\section*{Conventions}

I place $N\ge 2$ identical omnidirectional microphones at $x_m=md$, $m=0,\dots,N-1$. A plane wave of wavenumber $k$ varies as $e^{i(kxu-\omega t)}$ along the array, where $u$ is the cosine of the angle between its direction of travel and the array axis. The wanted wave travels along the axis, so endfire means $u=1$. I write $\varepsilon=kd$, with $0<\varepsilon<\pi$, and combine the microphone signals with complex weights $w_m$. The response to a unit wave is
\begin{equation}
B(u)=\sum_{m=0}^{N-1}w_m e^{im\varepsilon u},\qquad B(1)=1 .
\label{eq:B}
\end{equation}
Isotropic noise is a set of mutually uncorrelated plane waves, with equal power from every solid angle. Sensor noise has equal power in each microphone and is uncorrelated between microphones and with the sound field.

\section*{Problem 1. The best directivity at a given spacing}

Find the greatest directivity factor $D$, and the factor $S$ by which the optimal weights multiply the sensor noise power of one microphone.

\textbf{Solution.} For directions spread evenly over a sphere, $u$ is spread evenly over $[-1,1]$. The isotropic noise power at the output, relative to that at one microphone, is therefore
\begin{equation}
\frac12\int_{-1}^{1}|B(u)|^2\,du=w^\dagger\Gamma w,\qquad
\Gamma_{mn}=\frac12\int_{-1}^{1}e^{i(m-n)\varepsilon u}\,du
=\frac{\sin[(m-n)\varepsilon]}{(m-n)\varepsilon},
\label{eq:gamma}
\end{equation}
with $\Gamma_{mm}=1$. The directivity factor is $|B(1)|^2/(w^\dagger\Gamma w)$.

The exponentials in \eqref{eq:B} are linearly independent on $[-1,1]$, so $w^\dagger\Gamma w>0$ for $w\neq0$ and $\Gamma$ is invertible. Let $e_m=e^{im\varepsilon}$, so that $B(1)=e^{T}w$. I split $e^Tw$ into $(\Gamma^{-1/2}e^*)^\dagger(\Gamma^{1/2}w)$ and apply the Cauchy--Schwarz inequality:
\begin{equation}
|e^Tw|^2\le (e^\dagger\Gamma^{-1}e)\,(w^\dagger\Gamma w).
\end{equation}
Here I used that $\Gamma$ is real and symmetric. Equality at unit gain fixes the weights, and $S=w^\dagger w$ follows:
\begin{equation}
D=e^\dagger\Gamma^{-1}e,\qquad w=\frac{\Gamma^{-1}e^*}{D},\qquad
S=\frac{e^\dagger\Gamma^{-2}e}{D^2}.
\label{eq:DS}
\end{equation}

\section*{Problem 2. Two microphones}

Evaluate \eqref{eq:DS} for a pair whose spacing corresponds to a phase $y=k\times(\text{spacing})$, and take $y\to0$.

\textbf{Solution.} With $\tau=\sin y/y$, the matrix $\Gamma$ has diagonal entries $1$ and off-diagonal entries $\tau$. Its inverse has diagonal entries $1/(1-\tau^2)$ and off-diagonal entries $-\tau/(1-\tau^2)$. Inserting this and its square gives
\begin{equation}
D_2(y)=\frac{2(1-\tau\cos y)}{1-\tau^2},\qquad
S_2(y)=\frac{1+\tau^2-2\tau\cos y}{2(1-\tau\cos y)^2}.
\label{eq:pair}
\end{equation}
To second order, $\tau^2=1-y^2/3$ and $\tau\cos y=1-2y^2/3$. Hence
\begin{equation}
D_2\to\frac{4y^2/3}{y^2/3}=4,\qquad
y^2S_2\to\frac{y^2\cdot y^2}{2(2y^2/3)^2}=\frac98 .
\end{equation}
The directivity stays finite while the noise factor diverges as $y^{-2}$. The next three problems extend both statements to any $N$.

\section*{Problem 3. Which patterns survive as the spacing vanishes?}

Show that for $\varepsilon\to0$ the search for the best pattern becomes a search among polynomials in $u$ of degree at most $N-1$.

\textbf{Solution.} I replace the exponentials by scaled differences,
\begin{equation}
f_j(u)=\left(\frac{e^{i\varepsilon u}-1}{i\varepsilon}\right)^{\!j}
=\frac{1}{(i\varepsilon)^j}\sum_{m=0}^{j}(-1)^{j-m}\binom{j}{m}e^{im\varepsilon u},
\qquad j=0,\dots,N-1 .
\label{eq:f}
\end{equation}
The change of basis is triangular with nonzero diagonal entries $(i\varepsilon)^{-j}$. Every pattern \eqref{eq:B} can thus be written in one way as $B=\sum_j a_jf_j$.

In these coordinates the noise power is $a^\dagger Ha$, with $H_{jl}=\frac12\int_{-1}^1 f_j^*f_l\,du$, and the gain is $g^Ta$, with $g_j=f_j(1)$. The argument of Problem 1 gives
\begin{equation}
D=g^TH^{-1}g^*,\qquad a=\frac{H^{-1}g^*}{D}.
\end{equation}
Since $|(e^{i\varepsilon u}-1)/(i\varepsilon)-u|\le\varepsilon/2$ on $[-1,1]$, each $f_j$ tends uniformly to $u^j$. Therefore
\begin{equation}
H_{jl}\to M_{jl}=\frac12\int_{-1}^{1}u^{j+l}\,du,\qquad g_j\to1 .
\end{equation}
The powers $u^j$ are linearly independent, so $M$ is invertible and $H^{-1}\to M^{-1}$. Both $D$ and the coefficients $a_j$ then converge to the values of the polynomial problem: maximise $|p(1)|^2$ divided by $\frac12\int_{-1}^1|p|^2du$ over polynomials $p$ of degree at most $N-1$.

\section*{Problem 4. The $N^2$ limit}

Solve the polynomial problem, and find the optimal pattern for three microphones.

\textbf{Solution.} I expand in Legendre polynomials, $p=\sum_{n=0}^{N-1}b_nP_n$. Because $P_n(1)=1$ and $\frac12\int_{-1}^1P_nP_l\,du=\delta_{nl}/(2n+1)$,
\begin{equation}
|p(1)|^2=\Big|\sum_n\sqrt{2n+1}\,\frac{b_n}{\sqrt{2n+1}}\Big|^2
\le\Big[\sum_{n=0}^{N-1}(2n+1)\Big]\,\frac12\int_{-1}^{1}|p|^2\,du .
\end{equation}
The bracket is the sum of the first $N$ odd numbers. With Problem 3 this proves
\begin{equation}
\lim_{kd\to0}D=N^2 .
\label{eq:N2}
\end{equation}
Equality requires $b_n\propto 2n+1$, and unit gain fixes the factor:
\begin{equation}
p_N(u)=\frac1{N^2}\sum_{n=0}^{N-1}(2n+1)P_n(u),\qquad
p_3(u)=\frac{5u^2+2u-1}{6}.
\label{eq:p}
\end{equation}
For three microphones the zeros lie at $u=(-1\pm\sqrt6)/5$, that is at 73.1 and 133.6 degrees from endfire. A wave from the rear, $u=-1$, has amplitude gain $1/3$.

\section*{Problem 5. The price in sensor noise}

Find the leading behaviour of $S$ for the optimal weights as $\varepsilon\to0$.

\textbf{Solution.} From \eqref{eq:f} the weights are
\begin{equation}
w_m=\sum_{j=m}^{N-1}\frac{a_j}{(i\varepsilon)^j}(-1)^{j-m}\binom{j}{m}.
\end{equation}
The $a_j$ have finite limits by Problem 3. After multiplication by $\varepsilon^{N-1}$, the terms with $j<N-1$ vanish in the limit. The term $j=N-1$ remains, and its coefficient tends to the coefficient $c_N$ of $u^{N-1}$ in $p_N$.

In $p_N$ this power comes from $P_{N-1}$. Rodrigues' formula $P_n=(2^nn!)^{-1}\,d^n(u^2-1)^n/du^n$ gives $P_n$ the leading coefficient $2^{-n}\binom{2n}{n}$, so
\begin{equation}
c_N=\frac{2N-1}{N^2}\,\frac{1}{2^{N-1}}\binom{2N-2}{N-1}.
\end{equation}
With $\sum_m\binom{N-1}{m}^2=\binom{2N-2}{N-1}$ I obtain
\begin{equation}
\lim_{kd\to0}(kd)^{2(N-1)}S=c_N^2\binom{2N-2}{N-1}.
\label{eq:S}
\end{equation}
The limit is positive, so the sensor noise power grows as $(kd)^{-2(N-1)}$. For $N=2$ it is $9/8$, in agreement with Problem 2. For $N=3$, $c_3=5/6$ and
\begin{equation}
S\simeq\frac{25}{6(kd)^4},\qquad
(w_0,w_1,w_2)\simeq-\frac{5}{6(kd)^2}\,(1,-2,1).
\label{eq:S3}
\end{equation}
The leading weights form a second difference. They sum to zero and so cancel the pressure common to the three microphones. The factor $5/[6(kd)^2]$ raises the remainder at endfire to a gain that tends to $5/6$, the quadratic term of $p_3(1)$; the other terms of $p_3(1)$ supply the remaining $1/6$. The independent sensor noises do not cancel, and the same factor amplifies them.

\section*{Problem 6. Three microphones at finite spacing}

Find $D$ and $S$ for $N=3$ in closed form, so that the limits can be compared with a real spacing.

\textbf{Solution.} I move the phase reference to the middle microphone. This multiplies $e$ by a common phase and leaves $D$ and $S$ unchanged. Let $c=\cos\varepsilon$ and $\sigma=\sin\varepsilon/\varepsilon$. Neighbours have coherence $\sigma$, and the outer two have $\sin2\varepsilon/(2\varepsilon)=\sigma c$. The steering vector splits into
\begin{equation}
e=i\sin\varepsilon\,(-1,0,1)^T+(c,1,c)^T .
\end{equation}
The odd part is an eigenvector of $\Gamma$ with eigenvalue $1-\sigma c$. For the even part I solve $\Gamma(\alpha,\beta,\alpha)^T=(c,1,c)^T$, that is
\begin{equation}
(1+\sigma c)\alpha+\sigma\beta=c,\qquad 2\sigma\alpha+\beta=1 ,
\end{equation}
with the result
\begin{equation}
\alpha=\frac{c-\sigma}{\Delta},\qquad \beta=\frac{1-\sigma c}{\Delta},\qquad
\Delta=1+\sigma c-2\sigma^2 .
\end{equation}
Odd and even parts are orthogonal, so their contributions add:
\begin{align}
D_3&=\frac{2\sin^2\varepsilon}{1-\sigma c}+\frac{1+2c^2-3\sigma c}{\Delta},
\label{eq:D3}\\
S_3&=\frac{1}{D_3^2}\left[\frac{2\sin^2\varepsilon}{(1-\sigma c)^2}
+\frac{2(c-\sigma)^2+(1-\sigma c)^2}{\Delta^2}\right].
\label{eq:S3full}
\end{align}
As a check, the first term of \eqref{eq:D3} tends to $2\varepsilon^2/(2\varepsilon^2/3)=3$. In the second, the numerator starts with $4\varepsilon^4/15$ and $\Delta$ with $2\varepsilon^4/45$, so it tends to $6$. The sum is $9=3^2$. In \eqref{eq:S3full} the even part dominates. Its numerator starts with $2\varepsilon^4/3$, which gives $S_3\simeq(2/3)(45/2)^2/(81\,\varepsilon^4)=25/(6\varepsilon^4)$.

\section*{Problem 7. A speech array with three microphones}

Three microphones stand 8 mm apart, and the talker is modelled as a plane-wave source at endfire. I assume a sound speed of 340 m/s. In each narrow band I also assume that the sensor noise power of one microphone is 0.001 times the isotropic noise power there. Where does the optimal triple beat a single microphone, and where does it beat the optimal pair formed by its two outer microphones?

\textbf{Solution.} Let $r$ be the assumed power ratio. At unit gain for the talker, the total output noise, in units of the isotropic noise power at one microphone, is
\begin{equation}
q_1=1+r,\qquad
q_2=\frac1{D_2(2\varepsilon)}+rS_2(2\varepsilon),\qquad
q_3=\frac1{D_3(\varepsilon)}+rS_3(\varepsilon)
\label{eq:q}
\end{equation}
for the single microphone, the outer pair and the triple. The pair has spacing $2d$, hence the argument $2\varepsilon$. With $\varepsilon=2\pi fd/c_s$, where $c_s$ is the sound speed, the closed forms give:

\begin{center}
\begin{tabular}{rrrrrr}
$f$ (Hz) & $kd$ & $D_3$ & $10\log_{10}S_3$ (dB) & $q_3$ & $q_2$\\
\hline
500 & 0.0739 & 9.00 & 51.5 & 140 & 0.302\\
1000 & 0.148 & 8.99 & 39.4 & 8.86 & 0.265\\
2000 & 0.296 & 8.94 & 27.4 & 0.663 & 0.259\\
4000 & 0.591 & 8.76 & 15.5 & 0.150 & 0.276\\
\end{tabular}
\end{center}

The directivity stays close to the limit $9$ in all four rows. The sensor noise factor does not settle: each halving of frequency multiplies its leading form \eqref{eq:S3} by 16, which adds 12.0 dB.

\emph{Against one microphone.} At 1000 Hz the triple has more total noise than a single microphone, and at 2000 Hz it has less. For an estimate of the crossing I put the limits $D_3=9$ and $S_3=25/(6\varepsilon^4)$ into $q_3=q_1$:
\begin{equation}
\varepsilon_1=\left[\frac{25\,r}{6\,(8/9+r)}\right]^{1/4}.
\end{equation}
This corresponds to 1769 Hz. The root of $q_3=q_1$ with the closed forms lies at 1773 Hz.

\emph{Against the outer pair.} The pair has the lower total noise in the first three rows, and the triple has it in the fourth. The root of $q_3=q_2$ between the last two rows lies at 2771 Hz. Between the two crossings the triple improves on one microphone, yet at 2000 Hz the pair does better still.

Which of the three choices has the least total noise at a given frequency? The plot shows $q_1$, $q_2$ and $q_3$ from the closed forms, with the spacing 8 mm, the sound speed 340 m/s and the ratio $r=$ 0.001 held fixed. The outer pair is lowest up to its crossing with the triple at 2771 Hz, and the triple is lowest above it.

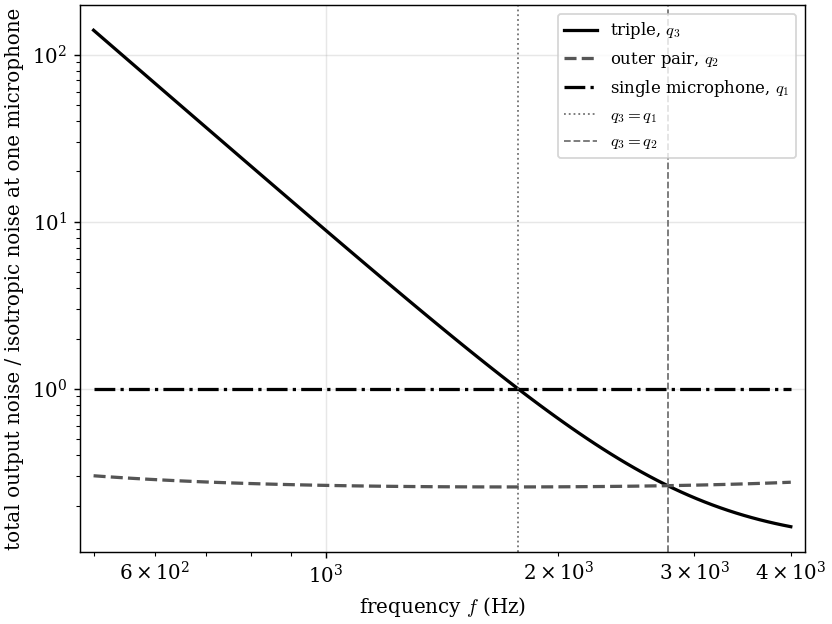

\emph{What the third microphone demands.} The sensor and isotropic contributions to $q_3$ are equal when $r=1/(D_3S_3)$. At 1000 Hz this requires sensor noise 49.0 dB below the isotropic noise, whereas the assumed ratio puts it 30.0 dB below. For this model array I therefore use the outer pair at the three lower tabulated frequencies and all three microphones at 4000 Hz. The limit $N^2=9$ is within reach of the spacing at every row, and the factor $(kd)^{-4}$ decides where it reduces the total noise.